Charge sharing in a one-transistor DRAM cell: why the energy balance gives the wrong signal

1. The circuit and its conventions

A storage capacitor Cs is joined to a bit line of capacitance Cb by an n-channel access transistor. All voltages are measured from ground, and the far plates of both capacitors are grounded. Before a read, the bit line is precharged to Vpre = VDD/2 and then disconnected from its driver. The word line next turns the transistor on, and the two nodes settle to a common voltage Vf. The signal is the shift of the bit line:

ΔV = Vf − Vpre

A positive signal means that the bit line rises.

The model rests on these premises: both capacitances are constant, leakage is absent, and the gate couples no charge into either node. The transistor has one threshold voltage VT, conducts when its gate-to-source voltage exceeds VT, and is otherwise off. Writing and reading both last long enough for the voltages to settle. The threshold satisfies VT < VDD/2.

The word line is unboosted, so its high level is VDD. To write a high level, the bit line is held at VDD and the cell node rises from below. The cell node is then the source of the transistor, and conduction stops when VDD − Vcell = VT. The stored high level is therefore

Vcell = VDD − VT.

To write a low level, the bit line is held at 0. The bit line is now the source, the gate-to-source voltage stays at VDD, and the cell discharges fully to 0.

The model system has a supply of 1.2 V, an assumed threshold of 0.4 V, an assumed cell capacitance of 20 fF and an assumed bit-line capacitance of 80 fF. The precharge level is 0.600 V and the stored high level is 0.800 V. All numerical results below belong to this model.

2. WRONG ATTEMPT: energy taken as conserved

This section contains an error. Its result must not be used.

Line W1. Before the transistor turns on, the two capacitors store the energy

E0 = ½ Cs Vcell² + ½ Cb Vpre².

Line W2. No supply is connected to either node during sharing, so the stored energy is the same before and after:

½ Cs Vcell² + ½ Cb Vpre² = ½ (Cs + Cb) Vf².

Line W3. Solving for the positive final voltage, here called VE, gives

VE = √[(Cs Vcell² + Cb Vpre²)/(Cs + Cb)].

Line W4. With Vcell = VDD − VT and Vpre = VDD/2, the final voltage is 0.6450 V. The high-level signal is then

ΔV = VE − Vpre = 45.0 mV. (WRONG)

3. The symptom: charge appears from nowhere

Three limits fail to expose the error. If Vcell = Vpre, line W3 gives VE = Vpre and no signal. If Cb tends to 0, it gives VE = Vcell. If Cb grows without bound, it gives VE = Vpre. The correct answer has the same three limits, so passing them does not establish the formula.

A count of charge does expose it. According to the wrong answer, the cell falls from 0.800 V to 0.6450 V and gives up

Cs (Vcell − VE) = 3.10 fC.

The bit line rises from 0.600 V to the same final voltage and receives

Cb (VE − Vpre) = 3.60 fC.

The transistor channel is the one path between these nodes, and the premises allow no charge from the gate or from leakage. The two amounts must therefore be equal. The wrong answer leaves an excess of 0.498 fC without a source.

The low level shows the symptom more strongly. With Vcell = 0, line W3 gives a final voltage of 0.5367 V. The bit line would lose 5.07 fC while the cell gained 10.7 fC, more than twice as much.

4. The faulty line

Line W1 is a correct expression for the initial energy. Line W2 is the faulty line. It infers from the absence of a supply that the stored energy is constant, but the transistor between the capacitors can turn stored energy into heat.

Let Vs and Vb be the cell and bit-line voltages during sharing, and let i be the current from the cell to the bit line. The capacitor equations are

Cs dVs/dt = −i
Cb dVb/dt = +i.

Multiply the first by Vs and the second by Vb, then add:

d/dt (½ Cs Vs² + ½ Cb Vb²) = −i (Vs − Vb).

The current flows from the higher voltage to the lower, so i and Vs − Vb have the same sign. The right-hand side is negative whenever current flows. Stored energy therefore falls during any sharing that moves charge.

Adding the same two capacitor equations without multiplying them gives

d/dt (Cs Vs + Cb Vb) = 0.

This is the conserved quantity: the total charge on the two connected nodes.

5. The mended derivation

Step 1. Replace line W2 by the charge balance:

Cs Vcell + Cb Vpre = (Cs + Cb) Vf.

Step 2. Solve for the final voltage:

Vf = (Cs Vcell + Cb Vpre)/(Cs + Cb).

Step 3. Subtract the precharge level:

ΔV = (Vcell − Vpre) Cs/(Cs + Cb).

It is convenient to name the transfer ratio

k = Cs/(Cs + Cb) = 1/(1 + Cb/Cs),

so that ΔV = k (Vcell − Vpre). In the model, k = 0.200.

Step 4. Check that the transistor stays on until the voltages meet. For a stored high level, the bit line is the source. Its voltage never exceeds Vf, and Vf lies below Vcell = VDD − VT because it is a weighted mean of Vcell and the lower voltage Vpre. The gate-to-source voltage therefore remains above VT. For a stored low level, the cell is the source. Its voltage never exceeds Vf, which lies below VDD/2 and hence below VDD − VT. The transistor again stays on, so the assumption of a common final voltage is justified in both cases.

Step 5. Insert the levels written through the unboosted word line:

high: ΔV = k (VDD/2 − VT)
low: ΔV = −k VDD/2.

The high signal is 40 mV and the low signal is −120 mV. The two magnitudes differ because the threshold loss affects the high level alone.

If the cell instead held the full level VDD, a common final voltage would put the bit line at (1 + k) VDD/2. With its gate at VDD, the transistor stays on up to this voltage if (1 + k) VDD/2 < VDD − VT, that is, if k < 1 − 2VT/VDD. The model meets this condition. Under it, the signals would be symmetric:

ΔV = ±(VDD/2)/(1 + Cb/Cs).

Their magnitude in the model would be 120 mV. The unboosted word line multiplies the high signal by 1 − 2VT/VDD, which is 0.333 here. The factor 2 arises because the signal is measured from half the supply, while the loss VT is taken from the full cell level.

The charge balance now closes. The cell gives up 3.20 fC and the bit line receives 3.20 fC.

A cell plate held at a constant voltage Vp, instead of ground, leaves the signal unchanged. The charge on the storage node becomes Cs (Vs − Vp), and the term −Cs Vp appears on both sides of the charge balance and cancels.

6. Where the missing energy goes

Let q be the charge that has already moved from the cell to the bit line. The voltage across the transistor is

Vs − Vb = (Vcell − Vpre) − q (1/Cs + 1/Cb).

It reaches zero when

q = (Vcell − Vpre) Cs Cb/(Cs + Cb).

Integrating the voltage over the charge, from zero to this final value, gives the heat:

Q = ½ [Cs Cb/(Cs + Cb)] (Vcell − Vpre)².

The current–voltage curve of the transistor does not appear. A more conductive transistor changes how quickly the charge moves, but not how much heat is released between these end points.

A linear resistance Rp in place of the transistor illustrates this. Its current is

i = [(Vcell − Vpre)/Rp] exp(−t/τ), with τ = Rp Cs Cb/(Cs + Cb).

The time integral of i is (Vcell − Vpre) Cs Cb/(Cs + Cb). The resistance cancels, and the moved charge agrees with the value above.

For the stored high level, the initial energy is 20.8 fJ and the heat is 0.320 fJ. The heat is 1.54 percent of the initial energy, while the wrong signal is too large by 12.5 percent. The relative error of the signal is larger than the relative loss of energy. The signal is a difference between two voltages, whereas the stored energy includes the whole precharge of the bit line.

7. The size of the error

Subtract the square of the correct final voltage from the square of the wrong one:

VE² − Vf² = k (1 − k)(Vcell − Vpre)².

Factoring the left-hand side gives the voltage error:

VE − Vf = k (1 − k)(Vcell − Vpre)²/(VE + Vf).

This error is positive whenever Vcell differs from Vpre. The energy balance therefore makes a high signal too large and a low signal too small in magnitude.

Stored level | Correct signal | Wrong signal | Wrong minus correct
High, VDD − VT | 40 mV | 45.0 mV | 4.98 mV
Low, 0 | −120 mV | −63.3 mV | 56.7 mV

In the unboosted high state, the slip overstates the signal by 4.98 mV, or 12.5 percent. In the low state, it understates the magnitude by 47.2 percent.

The relative error has a compact form. Line W3 can be written as VE² − Vpre² = k (Vcell² − Vpre²). Factoring both sides and dividing by the correct signal gives

(wrong signal)/(correct signal) = (Vcell + Vpre)/(VE + Vpre).

As the bit-line capacitance grows without bound, VE tends to Vpre. The ratio then tends to (Vcell + Vpre)/(2Vpre). For the unboosted high level this limit is 3/2 − VT/VDD, or 1.17 in the model. For the low level it is 1/2. A long bit line makes both signals small, but it does not make their relative error vanish.

8. What the error does to a design decision

Suppose that the sense amplifier compares the bit line with a reference at Vpre and requires a high signal of at least 42 mV. The wrong signal of 45.0 mV passes this requirement. The correct signal of 40 mV fails it.

One remedy is a smaller bit-line capacitance. Setting k (VDD/2 − VT) equal to the required signal S gives the largest permitted value:

Cb = Cs [(VDD/2 − VT)/S − 1].

This is 75.2 fF. The energy balance would instead permit 87.4 fF. At that larger capacitance, the correct signal is 37.3 mV, which is below the requirement.

Bit-line capacitance Cb is varied in the plot of the high signal, with VDD = 1.2 V, VT = 0.4 V and Cs = 20 fF held fixed. Both signals fall as Cb grows, but the correct one reaches the required 42 mV at a smaller capacitance than the wrong one. Between the two vertical lines, the energy balance passes a bit line that actually fails.

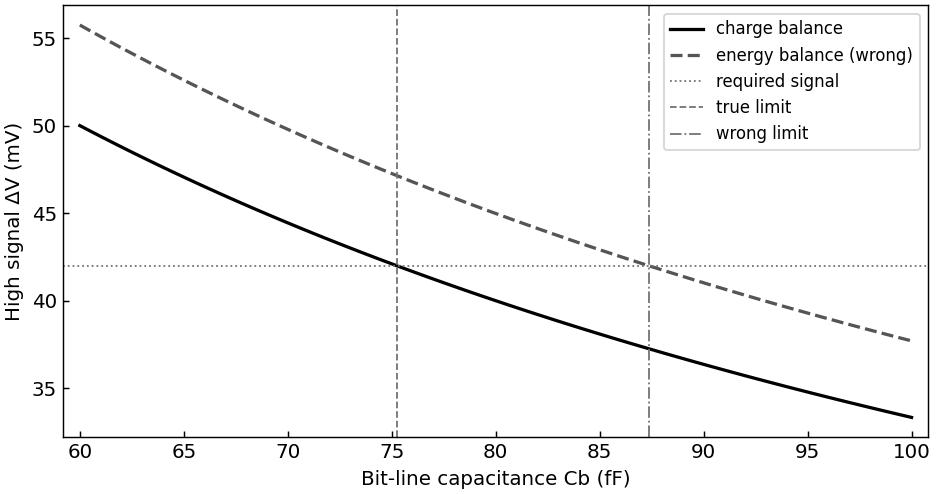

A second remedy keeps the bit line and raises the word line during both writing and reading. If the word-line level is VDD + B, with B between 0 and VT, the cell reaches VDD + B − VT. During reading, the bit line stays below this voltage, so the transistor stays on until the voltages meet. The high signal grows by k B, so the required boost is

B = [S − k (VDD/2 − VT)]/k.

In the model, B is 10 mV. A boost of B = VT restores the full cell level and the symmetric signal.

9. Practice: placing the reference

Problem. Keep the original capacitances and the unboosted word line. Choose a reference voltage Vref, on a separate line, so that the high and low states lie equally far from it. Then find the margins that result if the reference is chosen from the energy balance.

Solution. The correct final voltages are Vpre + k (VDD/2 − VT) for the high state and Vpre − k VDD/2 for the low state. Their midpoint is

Vref = VDD/2 − k VT/2.

This equals 0.560 V. Each state lies k (VDD − VT)/2 from it, or 80 mV.

The midpoint of the two wrong final voltages is 0.591 V. The actual bit line still obeys the charge balance. With this misplaced reference, the high margin is 49.2 mV and the low margin is 111 mV. The slip moves the reference towards the high state and takes margin from it.

The calculation to retain is the charge balance, followed by the actual written level:

ΔV = (Vcell − Vpre)/(1 + Cb/Cs), with Vcell = VDD − VT for a high level written through the unboosted word line.